# Charge radius and level shift

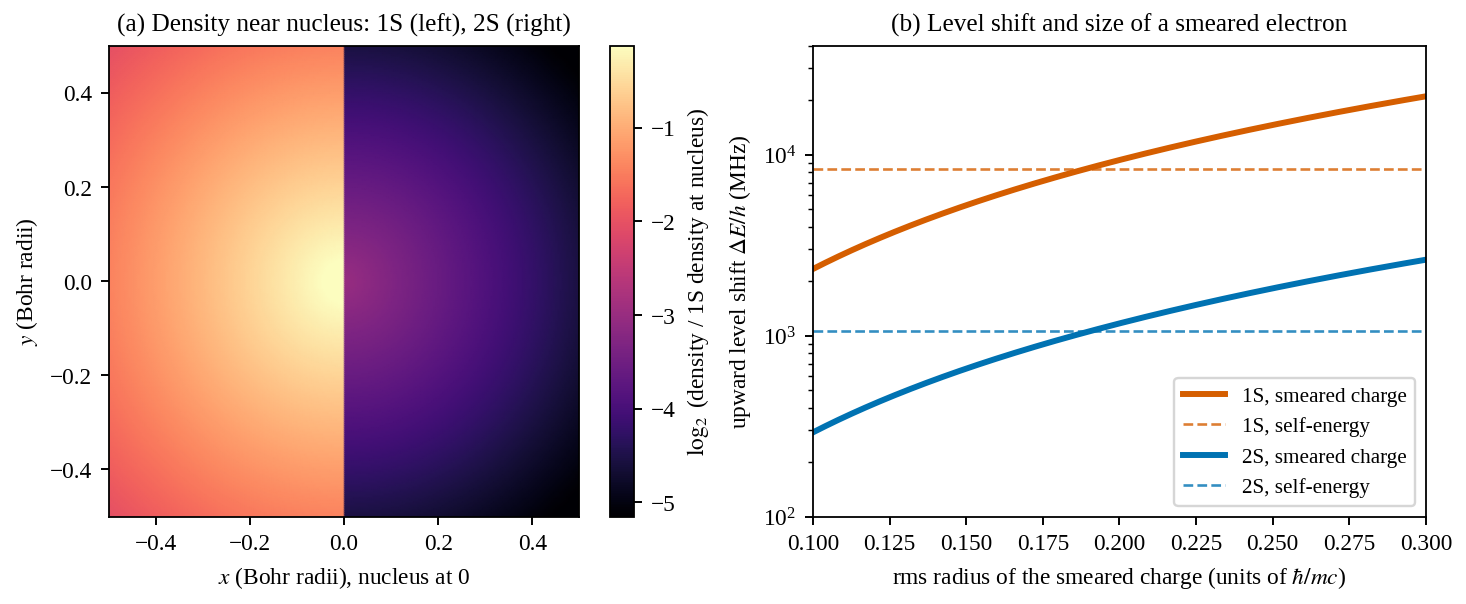

A charge radius is usually measured by scattering. If a charge is spread over a small region, its scattering amplitude at wave-number transfer $q$ is reduced by the factor $1-q^2\langle\rho^2\rangle/6$, where $\langle\rho^2\rangle$ is the mean square radius. A level shift is measured by spectroscopy, as a frequency. In an atom's S states the two are tied together by a third quantity, the electron density at the nucleus.

Start at the vertical seam in panel (a), at the height of the nucleus. The left half shows the density of the 1S state of hydrogen, the right half that of 2S, on one common scale. Crossing the seam there costs three units of the colour bar. Each unit is a factor of 2, so the 2S density at the nucleus is one eighth of the 1S density.

Now suppose that the electron's charge is slightly smeared. It no longer feels the full depth of the Coulomb potential at the origin, and the level rises by

$$\Delta E=\frac{2\pi}{3}\,\alpha\hbar c\,|\psi(0)|^2\,\langle\rho^2\rangle ,$$

where $\alpha\approx1/137$ and $|\psi(0)|^2$ is the density at the nucleus. The solid curves in panel (b) show this shift. At every radius they are separated by the same factor of 8 that you found at the seam.

Why does the density at a single point suffice? The radii in panel (b) are given in units of $\hbar/mc$, with $m$ the electron mass, and this length is 1/137 of a Bohr radius. The right-hand end of the axis, 0.3, is therefore only 0.002 Bohr radii. On panel (a) the whole range would vanish into the seam, and over such a distance the density hardly changes.

The formula can be used in either direction. Going from radius to frequency, note that it makes no difference which of the two charges is smeared, so the orange curve also serves for a nucleus of finite size. At its left end, a radius of 0.1 gives about $2.3\times10^3$ MHz. Since $\hbar/mc=386$ fm, that radius is 38.6 fm. A nucleus with a charge radius of 1 fm lies far off the plot, but the shift goes as the square of the radius:

$$2.3\times10^3\ \text{MHz}\times\left(\frac{1}{38.6}\right)^2\approx1.5\ \text{MHz}.$$

A radius of nuclear size, found by scattering, thus predicts a shift of the order of a megahertz in 1S. Conversely, a spectroscopist who knows all other contributions well enough can deduce the radius without a scattering experiment.

Going from frequency to radius, take the dashed lines. They are the calculated self-energy shifts, which arise because the electron emits and reabsorbs photons, here to leading order and for a fixed point nucleus. (They are one part of the shift in real hydrogen. Vacuum polarization, for example, lowers 1S by about 215 MHz.) Follow the orange dashed line to the orange solid curve, then drop to the axis. The radius you read there, multiplied by 386 fm, is the size of a smeared charge that would produce the same shift. It comes to tens of femtometres, much larger than a nucleus.

Do the same with the blue pair. The crossing lies almost directly below the first, so nearly the same radius accounts for both levels, although their shifts differ by almost an order of magnitude. The small remainder carries information. A rigid charge distribution would give shifts in the ratio 8 exactly, while the calculated ones, 8344 and 1066 MHz, have the ratio 7.83. The equivalent radius is therefore about 1% larger in 2S, since $\sqrt{8/7.83}\approx1.01$.

A nucleus brings its own radius to every level. The electron's equivalent radius depends on the state it occupies, because the atom's excitation energies determine how strongly the softest photons contribute. For a free electron nothing provides that limit, and the mean square radius deduced from the scattering amplitude alone would grow logarithmically as ever softer photons were included.